\section{Formation volume and the response of Frenkel disorder in AgCl to pressure}
\label{app:pressure}

\subsection{Premises}

A Frenkel pair in AgCl consists of a vacant cation site and a silver ion on an interstitial site. The concentrations $c_V$ of vacancies and $c_I$ of interstitials are numbers of defects per cation site. The pressure $P$ is hydrostatic and counts as positive in compression. The crystal is in equilibrium at every $P$ and $T$ considered.

The interstitial sites are taken to be the centres of the eight small cubes that make up the cubic rock-salt cell. This cell holds four cations, so there are $z=2$ interstitial sites per cation site. The defects are dilute, are distributed at random and interact through the condition of charge neutrality alone. Electrons and holes are left out of the charge balance. The crystal may contain divalent cations on a fraction $c_D$ of the silver sites. Each of them carries one excess positive charge, each cation vacancy one negative and each interstitial silver ion one positive charge. Neutrality therefore requires
\begin{equation}
c_V=c_I+c_D .
\label{eq:neutral}
\end{equation}

\subsection{From the Gibbs energy to the concentration}

Let $g_F$ be the Gibbs energy needed to form one separated pair on specified sites, without the configurational entropy. To leading order in the concentrations, the part of the Gibbs energy per cation site that depends on $c_I$ is
\begin{equation}
G=c_I g_F+kT\left[c_V(\ln c_V-1)+c_I\left(\ln\frac{c_I}{z}-1\right)\right].
\label{eq:gibbs}
\end{equation}
At fixed $c_D$, Eq.~(\ref{eq:neutral}) makes $c_V$ and $c_I$ change by equal amounts. The condition $dG/dc_I=0$ then gives the law of mass action,
\begin{equation}
c_Vc_I=K,\qquad K=z\,e^{-g_F/kT}.
\label{eq:mass}
\end{equation}
In the undoped crystal $c_V=c_I=c$, and hence $c=\sqrt{z}\,e^{-g_F/2kT}$.

The formation volume of the pair is $v_F=(\partial g_F/\partial P)_T$. Since $z$ does not depend on pressure,
\begin{equation}
\left(\frac{\partial\ln c}{\partial P}\right)_T=-\frac{v_F}{2kT}
\qquad (c_D=0).
\label{eq:slope}
\end{equation}
The factor 2 arises because $g_F$ fixes the product of two equal concentrations. A neutral defect of an elemental crystal that forms without a partner has $c\propto e^{-g_f/kT}$, and its slope is $-v_f/kT$.

\subsection{What the formation volume contains}

The relaxation volume of a defect is the change of the crystal volume at a fixed number of lattice sites. In an elemental crystal with atomic volume $\Omega_1$, the atom that leaves a vacancy behind is placed at the surface and adds one site there, so $v_f=\Omega_1+v_{\rm rel}$. A self-interstitial takes its atom from the surface, so $v_f=-\Omega_1+v_{\rm rel}$. In the sum of the two, $\Omega_1$ cancels.

The same count holds for the Frenkel pair in AgCl. The silver ion moves from a lattice site to an interstice, the number of lattice sites stays the same, and
\begin{equation}
v_F=v_V+v_I ,
\label{eq:sum}
\end{equation}
where $v_V$ and $v_I$ are the relaxation volumes of the vacancy and the interstitial. For these charged defects the division of the sum into two parts belongs to the model.

Let the formation volume fall linearly with pressure, $v_F(P)=v_0(1-\kappa_dP)$, where $\kappa_d=-(1/v_F)(\partial v_F/\partial P)_T$ is taken at $P=0$. The pressure then adds to $g_F$ the work
\begin{equation}
W(P)=\int_0^P v_F(P')\,dP'=v_0P\left(1-\frac{\kappa_dP}{2}\right),
\label{eq:work}
\end{equation}
and the concentration in the undoped crystal obeys
\begin{equation}
\ln\frac{c(P)}{c(0)}=-\frac{W(P)}{2kT}
=-\frac{v_0P}{2kT}\left(1-\frac{\kappa_dP}{2}\right).
\label{eq:result}
\end{equation}

\subsection{Reference state}

The reference state is undoped AgCl at $T=500$~K and $P=0.5$~GPa. The relaxation volumes are assumed to be $v_V=8$~\AA$^3$ and $v_I=20$~\AA$^3$ at zero pressure, and $\kappa_d=0.1$~GPa$^{-1}$ is assumed as well. All responses below are therefore those of a model with these parameters.

Equation~(\ref{eq:sum}) gives $v_0=28.0$~\AA$^3$, and Eq.~(\ref{eq:work}) gives $W=0.0852$~eV per pair. With $kT=0.0431$~eV, Eq.~(\ref{eq:result}) yields
\begin{equation}
\frac{c(P)}{c(0)}=0.372 .
\label{eq:ref}
\end{equation}
With $\kappa_d=0$ the ratio would be 0.363. The shrinking of the formation volume thus weakens the suppression.

In each question below one condition or parameter is changed and the others keep their reference values.

\subsection{The pressure is doubled}

\paragraph{Question.} How does the ratio $c(P)/c(0)$ change when the pressure rises from 0.5 to 1.00~GPa?

\paragraph{Reasoning.} Pressure opposes the formation of a defect that enlarges the crystal, so the concentration falls further. With a constant formation volume, the second half of the compression would repeat the factor of the first half, and the ratio would be squared. Because $\kappa_d>0$, the second half acts on a smaller formation volume. The new ratio must therefore lie between the reference ratio and its square.

\paragraph{Calculation.} Equation~(\ref{eq:result}) gives $c(2P)/c(0)=0.146$, whereas the square of the reference ratio is 0.138. The quotient of these two numbers follows from Eq.~(\ref{eq:work}):
\begin{equation}
\frac{c(2P)/c(0)}{[c(P)/c(0)]^2}
=\exp\left(\frac{\kappa_dv_0P^2}{2kT}\right)=1.052 .
\label{eq:double}
\end{equation}

\subsection{Compression is replaced by tension}

\paragraph{Question.} What happens when the pressure of 0.5~GPa is replaced by a hydrostatic tension of the same magnitude, with the linear law for $v_F(P)$ continued to negative $P$?

\paragraph{Reasoning.} The work term changes sign, so the concentration rises above $c(0)$. Under tension the formation volume is larger than $v_0$, and under compression it is smaller. The gain under tension therefore exceeds the reciprocal of the loss under compression.

\paragraph{Calculation.} With $W(-P)=-v_0P(1+\kappa_dP/2)$ the ratio is $c(-P)/c(0)=2.83$, whereas the reciprocal of the reference ratio is 2.69. The product $c(P)c(-P)/c(0)^2$ equals the exponential in Eq.~(\ref{eq:double}), since the terms linear in $P$ cancel and the quadratic ones add.

\subsection{The temperature is raised}

\paragraph{Question.} The temperature rises from 500 to 600~K at a pressure of 0.5~GPa. Does pressure now suppress the defects more or less, and does heating create them more or less effectively than at zero pressure?

\paragraph{Reasoning.} Let $v_0$ and $\kappa_d$ be independent of temperature. The work $W$ is then the same at both temperatures but is divided by a larger $kT$, so the suppression by pressure weakens. Heating has to supply the formation enthalpy, which contains $W$. Pressure makes this enthalpy larger, and a larger enthalpy means a steeper rise with temperature. The two statements describe one mixed derivative, $\partial^2\ln c/\partial T\,\partial P=v_F/2kT^2$, which is positive for $v_F>0$.

\paragraph{Calculation.} The new ratio is $c(P)/c(0)=0.439$ at 600~K. For the effect of heating, write
\begin{equation}
g_F(P,T)=h_0-Ts_0+W(P)
\label{eq:model}
\end{equation}
with constant $h_0$ and $s_0$. The enthalpy $g_F-T(\partial g_F/\partial T)_P$ is $h_0+W$, and
\begin{equation}
\left(\frac{\partial\ln c}{\partial T}\right)_P=\frac{h_0+W(P)}{2kT^2}.
\label{eq:heat}
\end{equation}
With an assumed $h_0=1.4$~eV, integration between the two temperatures gives an increase of $c$ by a factor of 15.0 at zero pressure and of 17.7 at 0.5~GPa.

The same model tells how much heating undoes the compression. The concentration at pressure $P$ and temperature $T^*$ equals that at zero pressure and temperature $T$ when $(h_0+W)/T^*=h_0/T$, because $s_0$ cancels. Hence
\begin{equation}
T^*=T\left(1+\frac{W(P)}{h_0}\right)=530.4\ {\rm K}.
\label{eq:tstar}
\end{equation}

\subsection{The vacancy relaxes inward}

\paragraph{Question.} The relaxation volume of the vacancy changes sign at fixed magnitude. Does the suppression become a promotion?

\paragraph{Reasoning.} An inward relaxation of the vacancy makes the crystal smaller and lowers $v_F$, so the suppression weakens. The response of an undoped crystal is governed by the sum in Eq.~(\ref{eq:sum}), and both concentrations share it. A promotion would require the vacancy to contract the crystal by more than the interstitial expands it. Here $v_I$ is larger than the magnitude of $v_V$, so the sign of the response survives.

\paragraph{Calculation.} The formation volume becomes $v_I-v_V=12.0$~\AA$^3$ in terms of the reference values. With $\kappa_d$ unchanged, the ratio rises from 0.372 to 0.655. The sign of the response would reverse at a vacancy relaxation volume of $-v_I$.

\subsection{The crystal is doped}

\paragraph{Question.} Divalent cations are added at a concentration of 100 per million cation sites. How do the two partners of the Frenkel pair now respond to pressure?

\paragraph{Reasoning.} If the dopants outnumber the thermally created pairs, neutrality holds the vacancy concentration close to $c_D$. Pressure still lowers the product $c_Vc_I$ by the factor $e^{-W/kT}$. With $c_V$ held, nearly the whole factor falls on the interstitials, whose logarithmic response approaches twice that of the undoped crystal. The vacancies hardly respond.

\paragraph{Calculation.} Differentiation of Eqs.~(\ref{eq:neutral}) and (\ref{eq:mass}) at fixed $c_D$ gives
\begin{equation}
\frac{\partial\ln c_I}{\partial P}=-\frac{v_F}{kT}\,\frac{c_V}{c_V+c_I},
\qquad
\frac{\partial\ln c_V}{\partial P}=-\frac{v_F}{kT}\,\frac{c_I}{c_V+c_I}.
\label{eq:share}
\end{equation}
For $c_V=c_I$ both reduce to Eq.~(\ref{eq:slope}). The concentrations themselves are
\begin{equation}
c_V=\frac{c_D}{2}+\sqrt{\frac{c_D^2}{4}+K},\qquad c_I=\frac{K}{c_V}.
\label{eq:doped}
\end{equation}
To evaluate $K$ from Eq.~(\ref{eq:model}), the formation entropy is assumed to be $s_0=6\,k$. At 500~K and zero pressure the undoped crystal then has 2.50 pairs per million cation sites, fewer than the dopants. In the doped crystal the interstitial concentration is 0.0624 per million at zero pressure and 0.00864 per million at 0.5~GPa. The ratio is 0.139 for the interstitials and 0.99946 for the vacancies. The limit of complete control by the dopants, $e^{-W/kT}$, is 0.138.

The pressure responses of vacancies and interstitials coincide at low doping and separate as $c_D$ rises, and they are already well apart where $c_D$ equals the pair concentration of the undoped crystal at zero pressure. The figure shows the ratio of each concentration at 0.5~GPa to its value at zero pressure as a function of $c_D$, with the temperature held at 500~K and the other parameters unchanged. From the common undoped value, the interstitial ratio falls towards $e^{-W/kT}$ and the vacancy ratio rises towards 1.

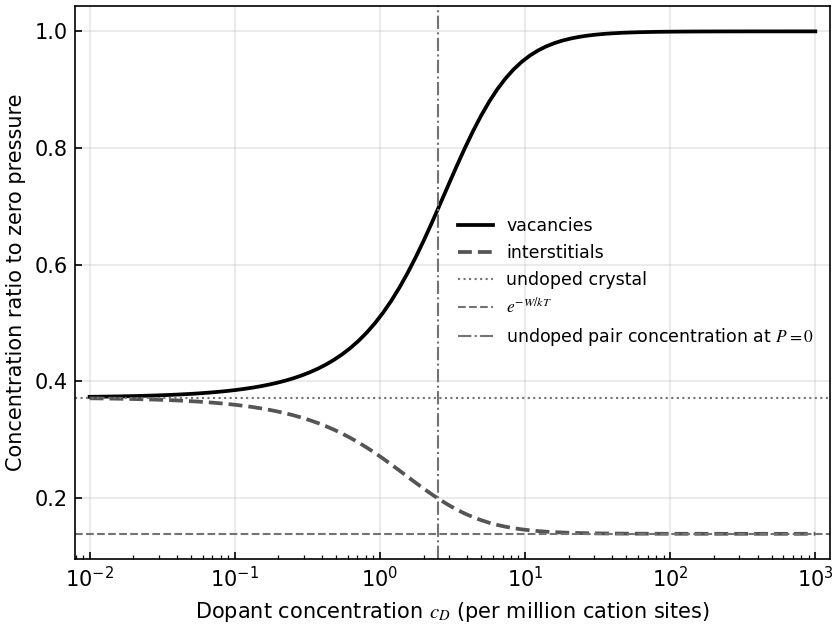

\subsection{Schottky pairs replace Frenkel pairs}

\paragraph{Question.} Consider a model crystal with the lattice constant of AgCl in which the disorder consists of cation and anion vacancies in equal numbers. Is it more or less sensitive to pressure?

\paragraph{Reasoning.} The two ions that leave their sites build one new formula unit at the surface. The number of lattice sites grows, and the volume $\Omega$ of a formula unit no longer cancels. It takes the place of the interstitial relaxation volume, together with the relaxation volume $v_A$ of the anion vacancy. If $\Omega+v_A>v_I$, the suppression becomes stronger. The factor 2 in the slope remains, since two equal concentrations again share one formation energy.

\paragraph{Calculation.} The formation volume at zero pressure is
\begin{equation}
v_S=\Omega+v_V+v_A,\qquad \Omega=\frac{a^3}{4}.
\label{eq:schottky}
\end{equation}
The compiled lattice constant $a=5.546$~\AA\ (Jana 2018), used here as the zero-pressure value at the model temperature, gives $\Omega=42.6$~\AA$^3$. With an assumed $v_A=8$~\AA$^3$ one finds $v_S=58.6$~\AA$^3$. If $\kappa_d$ keeps its value, the ratio for either kind of vacancy is 0.126, compared with 0.372 for Frenkel disorder.

\subsection{Defects are counted per volume}

\paragraph{Question.} The defects in the reference crystal are counted per unit volume instead of per cation site. How does the pressure response change?

\paragraph{Reasoning.} Compression packs the lattice sites more densely. The number density $n=c/\Omega(P)$ therefore falls less than the site fraction $c$. The difference is a property of the host crystal and is independent of $v_F$.

\paragraph{Calculation.} For a constant isothermal bulk modulus $B$ the volume per formula unit is $\Omega(P)=\Omega(0)e^{-P/B}$, to leading order in the defect concentration. Hence
\begin{equation}
\frac{n(P)}{n(0)}=\frac{c(P)}{c(0)}\,e^{P/B},\qquad
B=\frac{C_{11}+2C_{12}}{3}.
\label{eq:density}
\end{equation}
The compiled elastic constants $C_{11}=59.6$~GPa and $C_{12}=36.2$~GPa (Oses 2018) give $B=44.0$~GPa, which is assumed to be the isothermal value at the model temperature. The factor $e^{P/B}$ is 1.011, and the ratio of number densities is 0.376. At $P=0$ the slope of $\ln n$ is $-v_0/2kT+1/B$. It would turn positive for $v_0<2kT/B=0.314$~\AA$^3$, although the fraction of defective sites would still fall for positive $v_0$.

\subsection{Comparison of the responses}

The ratios below compare the stated pressure with zero pressure at the same temperature. A value below that of the reference state means a stronger suppression.

\begin{center}
\begin{tabular}{lc}
\hline
Condition & Ratio to zero pressure\\
\hline
Reference state & 0.372\\
Pressure doubled & 0.146\\
Tension of equal magnitude & 2.83\\
Temperature raised to 600 K & 0.439\\
Vacancy relaxing inward & 0.655\\
Doped, interstitials & 0.139\\
Doped, vacancies & 0.99946\\
Schottky pairs & 0.126\\
Reference state, per volume & 0.376\\
\hline
\end{tabular}
\end{center}

The changes act at three different places in Eq.~(\ref{eq:result}). Pressure, relaxation and the type of disorder alter the work $W$. Temperature alters the energy $kT$ with which this work is compared. Doping alters the way in which the two partners share the change of $\ln K$, and with it the factor 2. A measured slope of $\ln c$ therefore yields a formation volume once the temperature and the charge balance are known: the same slope corresponds to $v_F$ values that differ by a factor of two between interstitials in an undoped crystal and interstitials in the limit $c_D\gg c_I$.